Finite-binding correction to acid measurement by dye

STATEMENT

A resist film contains photoacid at total density H and an indicator dye at total density D. One acid binds to one dye with association constant K. At equilibrium the density X of protonated dye is

X = {S − √(S² − 4HD)}/2, with S = H + D + 1/K. (1)

The total acid follows from X by

H = X + X/[K(D − X)]. (2)

As H → 0 at fixed D and K, the fraction of the acid that the dye reports tends to

X/H → θ = KD/(1 + KD). (3)

At any H > 0 the fraction lies below θ, with the relative shortfall

1 − (X/H)/θ = X/{D[1 + K(D − X)]} < H/D. (4)

Conventions. H, D and X are numbers per volume, all positive, and K has the dimension of a volume. H counts all acid in the film at the time of the reading, whether it sits on dye, on polymer or on neither. An acid keeps its anion with it as an ion pair, so that a protonated dye with its anion is one product of one binding step.

Setting. The model treats coumarin 6 as the dye, with one binding site per molecule, in a hydroxystyrene resist whose polymer sites compete for the acid. Let P be the density of polymer sites, K_P their association constant, and K₀ the constant for dye binding free acid. With nearly all polymer sites vacant, the competition enters through the effective constant

K = K₀/(1 + K_P P). (5)

FIRST DERIVATION: MASS ACTION AND MASS BALANCE

Step 1: the effective constant. Let h be the density of acid bound to neither dye nor polymer, and let d = D − X be the density of vacant dye. Mass action gives

acid on dye: X = K₀ h d,
acid on polymer: p = K_P P h.

The acid that is not on dye has density F = h + p = h(1 + K_P P). Replacing h by F/(1 + K_P P) in the first relation gives X = K F d, with K as in (5).

Step 2: the quadratic. Acid balance gives F = H − X, and dye balance gives d = D − X. Therefore

X = K(H − X)(D − X). (6)

Division by K and expansion of the product give

X² − (H + D + 1/K)X + HD = 0.

Its roots are {S ± √(S² − 4HD)}/2. They are real, because

S² − 4HD = (H − D)² + 2(H + D)/K + 1/K² > 0.

Step 3: the choice of root. Neither F nor d can be negative, so X ≤ min(H, D) ≤ (H + D)/2 < S/2. The root with the plus sign exceeds S/2 and is excluded. The minus sign remains, which is (1).

Step 4: low acid. Multiplying the numerator and denominator of (1) by S + √(S² − 4HD) gives

X/H = 2D/[S + √(S² − 4HD)].

At H → 0, S tends to D + 1/K and the root tends to the same value. The fraction tends to D/(D + 1/K) = KD/(1 + KD), which is (3).

SECOND DERIVATION: COUNTING OF BOUND STATES

This route starts from statistical weights and uses neither the law of mass action nor (6).

Step 1: the weights. A volume V holds N_H = HV acids and N_D = DV dyes. Let an acid that is not on a dye have the statistical weight zV, and an acid on a given dye the weight z_b. A dye takes at most one acid. To form n pairs, choose n acids, choose n dyes, and match them in n! ways. Division of all weights by the common factor (zV)^N_H leaves

w(n) = C(N_H, n) C(N_D, n) n! κⁿ, κ = K/V, K = z_b/z,

where C(N, n) is the binomial coefficient. If free acid has weight z₀ per volume and each polymer site has weight z_P, then z = z₀ + P z_P. With K₀ = z_b/z₀ and K_P = z_P/z₀ this reproduces (5).

Step 2: an identity for averages. The ratio of successive weights gives

(n + 1) w(n + 1) = f(n) w(n), f(n) = κ(N_H − n)(N_D − n).

Let ⟨…⟩ be the average with weights w(n). Multiplication by g(n + 1), for any function g, and summation over n give

⟨n g(n)⟩ = ⟨f(n) g(n + 1)⟩. (7)

Step 3: the mean. Write m = ⟨n⟩ and σ² = ⟨(n − m)²⟩. With g = 1, (7) becomes

m = κ[(N_H − m)(N_D − m) + σ²]. (8)

Step 4: a bound on the variance. With g(n) = n − m, the left side of (7) is σ². The right side is ⟨f⟩ + ⟨f(n)(n − m)⟩, and ⟨f⟩ = m. Over the allowed n, from 0 to min(N_H, N_D), f does not increase with n, so its covariance with n cannot be positive. Hence

σ² ≤ m. (9)

Step 5: the large-volume limit. Put x = m/V and s = σ²/V². Division of (8) by V gives

x = K[(H − x)(D − x) + s],

or x² − Sx + HD + s = 0. Because n never exceeds N_H or N_D, x ≤ (H + D)/2 < S/2, and therefore

x = {S − √(S² − 4HD − 4s)}/2. (10)

By (9), s ≤ x/V ≤ H/V. As V → ∞ at fixed H, D and K, s vanishes and x tends to (1). Since s is also the variance of n/V, the density n/V itself converges in probability to X.

Step 6: low acid, from a single acid. Take N_H < N_D and follow one acid while the others are held in any allowed arrangement that occupies n′ dyes. The chosen acid has relative weight 1 off the dyes and κ on each of the N_D − n′ vacant dyes. Its probability of being on a dye is

κ(N_D − n′)/[1 + κ(N_D − n′)].

This increases with N_D − n′, and n′ lies between 0 and N_H − 1. All acids are equivalent, so the average of this probability is m/N_H, and

K(D − H)/[1 + K(D − H)] < m/N_H ≤ KD/(1 + KD). (11)

The bounds hold for every V, hence also in the limit V → ∞, where m/N_H becomes X/H (there the strict sign may become an equality). Letting H → 0 then makes both bounds equal to θ. This proves (3) without solving a quadratic.

THE CORRECTION FORMULAS

Both routes lead to (6): the first in its Step 2, the second through Step 5 with s = 0. Solving (6) for H gives (2). Solving it for the fraction gives

X/H = K(D − X)/[1 + K(D − X)].

Division by θ and subtraction from 1 give

1 − (D − X)(1 + KD)/{D[1 + K(D − X)]} = X/{D[1 + K(D − X)]},

which is the equality in (4). Since X < D, the bracket exceeds 1, and since X < H, the shortfall is below H/D.

Sensitivity. Differentiating (2) at fixed D and K gives

dH/dX = 1 + D/[K(D − X)²]. (12)

A small error in X is multiplied by this factor in H. The factor grows without bound as X approaches D.

Strong binding. As K → ∞, (1) tends to (H + D − |H − D|)/2 = min(H, D). The dye then reports all the acid if H ≤ D, and X stays at D if H > D.

Exposure. Suppose that light forms acid as H(E) = G[1 − exp(−CE)], where E is the dose, G the initial density of generator and C the rate constant per dose, and that exposure leaves D and K unchanged. The slope of X at E = 0 is θ times the slope of H, that is, θGC. If X is taken for the acid density and G is known, the initial slope yields θC instead of C.

WORKED MODEL FILM

The film has a given dye density D = 0.01 nm⁻³. Its assumed parameters are K₀ = 3000 nm³, K_P = 1 nm³ and P = 5 nm⁻³. The results below belong to this model film.

Equation (5) gives K = 500 nm³. Then KD = 5 and θ = 0.833. Equation (1) gives, for four acid densities:

H = 0.001 nm⁻³: X = 8.21 × 10⁻⁴ nm⁻³, X/H = 0.821
H = 0.004 nm⁻³: X = 0.00310 nm⁻³, X/H = 0.775
H = 0.01 nm⁻³: X = 0.00642 nm⁻³, X/H = 0.642
H = 0.02 nm⁻³: X = 0.00852 nm⁻³, X/H = 0.426

The fraction falls as acid fills the dye.

Now let a reading give X = 0.006 nm⁻³. Three estimates of the acid density follow:

1. Taking X itself as the acid: 0.006 nm⁻³.
2. Dividing X by the low-acid fraction θ: 0.00720 nm⁻³.
3. Using the full correction (2): 0.00900 nm⁻³.

The third value, put back into (1), returns the reading. The second is too low because it takes all dye as vacant, although the fraction X/D = 0.600 is occupied. By (12), a small error in X is multiplied by 2.25 in H.

The full correction starts out along the low-acid estimate X/θ, then climbs ever more steeply above it as X approaches D. All three estimates of the acid density are plotted against X, with D = 0.01 nm⁻³ and K = 500 nm³ held fixed, and the vertical line marks the reading X = 0.006 nm⁻³.

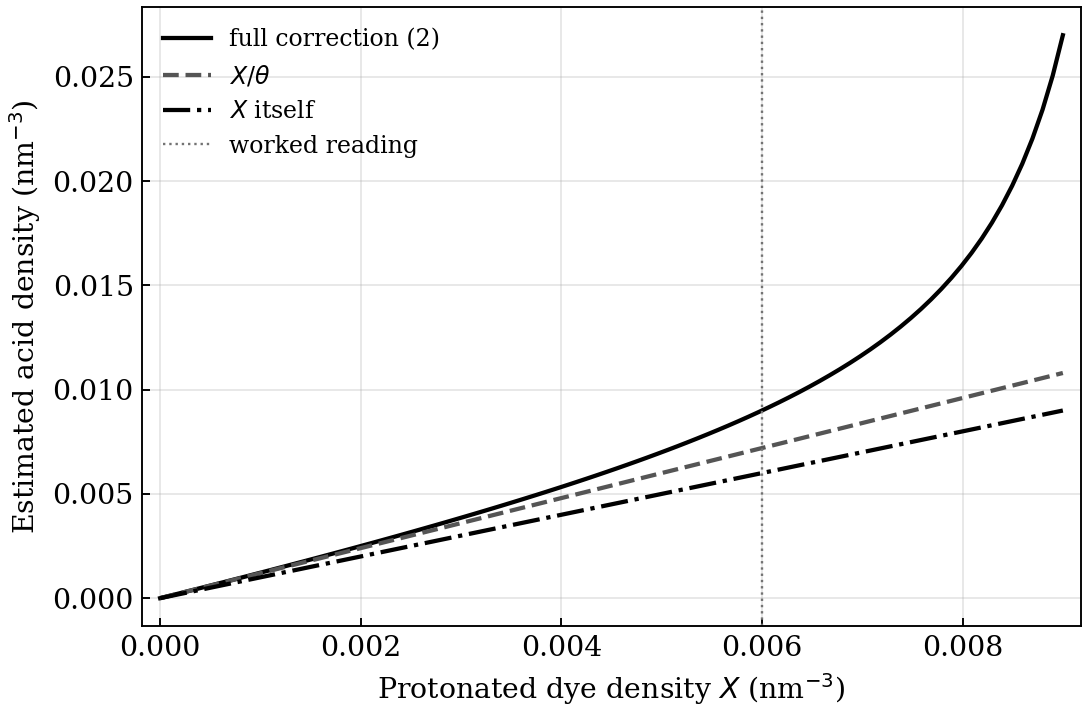

The counting route can be evaluated at finite size. For 80 acids and 200 dyes, at the second acid density of the list, the sum over w(n) gives a mean of 62.08 bound pairs. The large-volume formula (1) gives XV = 62.02. The difference comes from the term s in (10).

WHAT EACH ROUTE ASSUMES

Both routes assume equilibrium in a uniform film, 1:1 binding, one value of K for all dyes, and fixed totals H and D. Acid lost to a quencher is not part of H.

The first route takes the law of mass action, written in densities, as a premise. It treats densities as continuous quantities and gives no information on fluctuations.

The second route assumes that the weight of an acid on a dye, or off the dyes, does not depend on where the other acids are, except that a dye holds at most one. Mass action in the form (6) is then a result, reached for V → ∞. At finite V, (8) to (11) hold as they stand.

Both routes use (5) with vacant polymer sites counted as P. If each site holds at most one acid, the density of vacant sites lies between P − H and P. For H < P, replacing P by P − H in (5) raises K by the relative amount

K_P H/[1 + K_P(P − H)] < H/(P − H).

For the corrected acid density of the worked reading, this upper bound is 0.18 %.